\textbf{Student:} A superconducting wire turns a sharp corner, and I am told that its switching current falls as a power of the coherence length $\xi$ over the width $w$. Dimensional analysis should settle that, shouldn't it?

\textbf{Lecturer:} It settles the variables but leaves the power open. Take a thin film with uniform superfluid stiffness, no vortices and no applied field. Neglect the field of the current itself, which is the limit of $w$ small against the Pearl length. Both arms are long and have width $w$. Let $b$ be the angle of the inner corner measured through the film, with $\pi<b<2\pi$; a right-angle bend has $b=3\pi/2$. Suppose a straight wire switches at sheet current $K_s$, hence at $I_0=K_sw$. Then
\begin{equation}
I_{\rm sw}=K_s w\,R(\xi/w,b),
\end{equation}
and any function $R$ is dimensionally allowed.

\textbf{Student:} Where does $\xi$ enter, if your film equations don't contain it?

\textbf{Lecturer:} Through a switching rule, which is a premise: the bend switches when the sheet current on the inner edge, a distance $\xi$ from the corner, reaches $K_s$.

\subsection*{The exponent}

\textbf{Student:} Then show me the divergence.

\textbf{Lecturer:} The sheet current $\mathbf K$ is proportional to a phase gradient, so it is curl-free; charge conservation makes it divergence-free. Its stream function $\psi$ is therefore harmonic and constant on each edge. With polar coordinates at the inner corner and $\psi=0$ on the inner edge, the bounded solutions are sums of $r^{n\pi/b}\sin(n\pi\theta/b)$, $n=1,2,\dots$ The term $n=1$ gives
\begin{equation}
|\mathbf K|\propto r^{\pi/b-1},
\end{equation}
which diverges as $r\to0$ because $b>\pi$.

\textbf{Student:} That has an unknown coefficient. It could vanish, or depend on $w$ in some awkward way.

\textbf{Lecturer:} So we map the whole bend. Put $\alpha=b/\pi-1$ and send the upper half of the complex $t$ plane to the film, with the arm ends at $t=\pm1$, the outer corner at $0$ and the inner corner at infinity. The Schwarz--Christoffel formula and the complex potential $G$ for a total current $I$ give
\begin{equation}
\frac{dz}{dt}=\frac{A\,t^{-\alpha}}{t^2-1},\qquad
\frac{dG}{dt}=\frac{2I}{\pi(t^2-1)}.
\end{equation}
A small half-circle around $t=1$ crosses an arm, so $w=\pi|A|/2$. Dividing,
\begin{equation}
|\mathbf K|=\left|\frac{dG}{dz}\right|=\frac Iw\,|t|^{\alpha}.
\end{equation}
On the inner edge set $v=1/|t|$, which lies between 0 and 1. The distance from the corner is
\begin{equation}
\frac rw=\frac2\pi\int_0^v\frac{u^\alpha}{1-u^2}\,du,\qquad
\frac{|\mathbf K|}{I/w}=v^{-\alpha}.
\label{edge}
\end{equation}

\textbf{Student:} Can I check the factor $2/\pi$ without repeating your half-circle?

\textbf{Lecturer:} Yes. For the right angle, the line $t=is$ maps to the diagonal joining the two corners. Its length is
\begin{equation}
\frac{2w}{\pi}\int_0^\infty\frac{s^{-1/2}}{1+s^2}\,ds=\sqrt2\,w,
\end{equation}
the diagonal of a square of side $w$, as the geometry demands.

\subsection*{Small and large distances}

\textbf{Student:} Now the regimes. Small $\xi/w$ first.

\textbf{Lecturer:} The switching rule sets $r=\xi$ and $R=v^\alpha$. Expanding the integrand in (\ref{edge}) for small $v$, with $Y=b\xi/(2w)$,
\begin{equation}
Y=v^{b/\pi}\left[1+\frac{b}{b+2\pi}v^2+\dots\right].
\end{equation}
Inverting this gives
\begin{equation}
R=Y^{1-\pi/b}\left[1-\frac{b-\pi}{b+2\pi}\,Y^{2\pi/b}+\dots\right].
\label{main}
\end{equation}
The leading law is $R\propto(\xi/w)^{1-\pi/b}$. For the right angle, $Y=3\pi\xi/(4w)$ and
\begin{equation}
R=Y^{1/3}\left[1-\tfrac17Y^{4/3}+\dots\right].
\end{equation}

\textbf{Student:} And far from the corner?

\textbf{Lecturer:} For the right angle, substitute $u=p^2$ in (\ref{edge}). With $p=(I/w)/|\mathbf K|$ at distance $r$,
\begin{equation}
\frac rw=\frac2\pi\left(\operatorname{artanh}p-\arctan p\right).
\label{exact}
\end{equation}
As $p\to1$, the bracket tends to $\tfrac12\ln[2/(1-p)]-\pi/4$. Hence for $r\gg w$
\begin{equation}
\frac{|\mathbf K|}{I/w}-1\simeq2\,e^{-\pi/2-\pi r/w}.
\end{equation}
The excess current dies off over a length $w/\pi$.

\textbf{Student:} May I put $r=\xi\gg w$ there and get the factor for a very narrow wire?

\textbf{Lecturer:} I would not. We use $\xi$ as the shortest length on which the uniform-stiffness model is applied, and a wire narrower than $\xi$ violates that premise. Read this limit as a current profile.

\textbf{Student:} So where is the crossover?

\textbf{Lecturer:} Extend the near-corner power law until it meets the straight-wire value. They meet at $r_*=2w/b$, which is $4w/(3\pi)$ for the right angle. Equivalently, at fixed $\xi$ the leading law for $R$ reaches 1 at $w_*=b\xi/2$. At that point (\ref{exact}) gives $R=$ 0.883 for the right angle, so the crossover is smooth.

\subsection*{Small and large angles}

\textbf{Student:} You have been hiding behind the right angle. What if the wire barely bends?

\textbf{Lecturer:} Let $\delta=b-\pi$ be the turning angle, and keep the leading law in $\xi/w$. To first order in $\delta$,
\begin{equation}
R\simeq1-\frac{\delta}{\pi}\ln\frac{2w}{\pi\xi}.
\end{equation}
The correction is logarithmic in the width. It reaches 1 at
\begin{equation}
\delta_*=\frac{\pi}{\ln[2w/(\pi\xi)]},
\end{equation}
which I take as the crossover from weak to strong crowding.

At the other end put $\eta=2\pi-b$. Expanding the same law for small $\eta$,
\begin{equation}
R\simeq\sqrt{\frac{\pi\xi}{w}}\left[1+\frac{\eta}{4\pi}\left(\ln\frac{w}{\pi\xi}-1\right)\right].
\end{equation}
The exponent thus runs from 0 for a straight wire to $1/2$ for a full reversal, passing $1/3$ at the right angle.

\subsection*{Numbers for a right-angle bend}

\textbf{Student:} Fine. Give me an NbN wire 100~nm wide.

\textbf{Lecturer:} I need a coherence length, so I assume $\xi=$ 5~nm. The results below belong to this model wire.

\begin{itemize}
\item The leading law gives $R=$ 0.490.
\item The next term lowers this by 0.83\%, to 0.486.
\item Solving (\ref{exact}) numerically gives 0.486.
\item The profile crossover lies at $r_*=$ 42.4~nm, and the width crossover at $w_*=$ 11.8~nm.
\item The angular crossover is $\delta_*=$ 70.8 degrees, so the right angle is on the strong-crowding side.
\end{itemize}

\textbf{Student:} Is the slope really $1/3$ at this width?

\textbf{Lecturer:} Differentiating (\ref{exact}) with $r=\xi$ and $p=R$ gives
\begin{equation}
\frac{d\ln R}{d\ln(\xi/w)}=\frac{\pi\xi}{4w}\,\frac{1-R^4}{R^3}
=\frac13\left[1-\frac47Y^{4/3}+\dots\right].
\end{equation}
Here it equals 0.323, and it tends to $1/3$ as $\xi/w\to0$.

Solving (\ref{exact}) with $r=\xi$ and $p=R$ at each width gives the full result for the right-angle bend, plotted here beside the leading law at fixed $\xi=$ 5~nm. In wide wires the two curves merge into a straight line of slope $-1/3$ on the logarithmic axes. Towards narrow wires the leading law crosses the straight-wire value at $w_*=$ 11.8~nm, while the full result bends over smoothly and stays below 1.

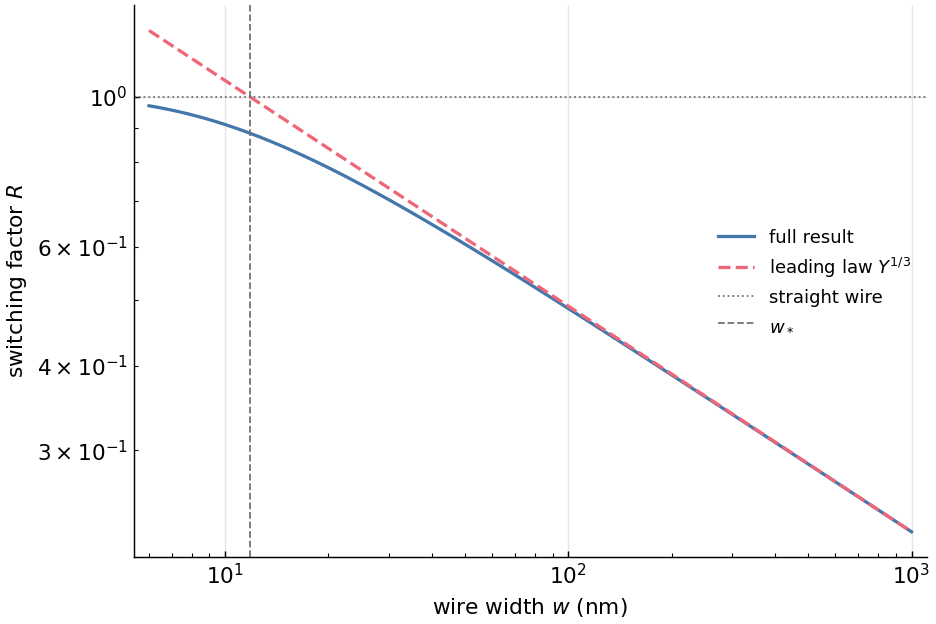

\textbf{Student:} But the cut-off is your choice. Why not use the lattice constant?

\textbf{Lecturer:} Try it. The compiled value for rock-salt NbN is 4.391~\AA{} (Wright 2023). Putting it in place of $\xi$ would lower the leading factor to 0.218. That breaks our premise that the model stops at $\xi$, but it shows what the choice does: multiplying the cut-off by $c$ multiplies the leading $R$ by $c^{1/3}$. Doubling it gives a factor 1.26. The prefactor moves; the exponent stays.

\textbf{Student:} Then I could just widen the wire to recover the current.

\textbf{Lecturer:} You recover some of it. At fixed $K_s$ and $\xi$, the leading law gives
\begin{equation}
I_{\rm sw}=K_s w\left(\frac{3\pi\xi}{4w}\right)^{1/3}\propto w^{2/3}.
\end{equation}
Doubling the width multiplies the bend's switching current by 1.59, while that of the straight wire doubles. The wider wire carries more current through the bend, but a smaller fraction of what its straight arms could carry.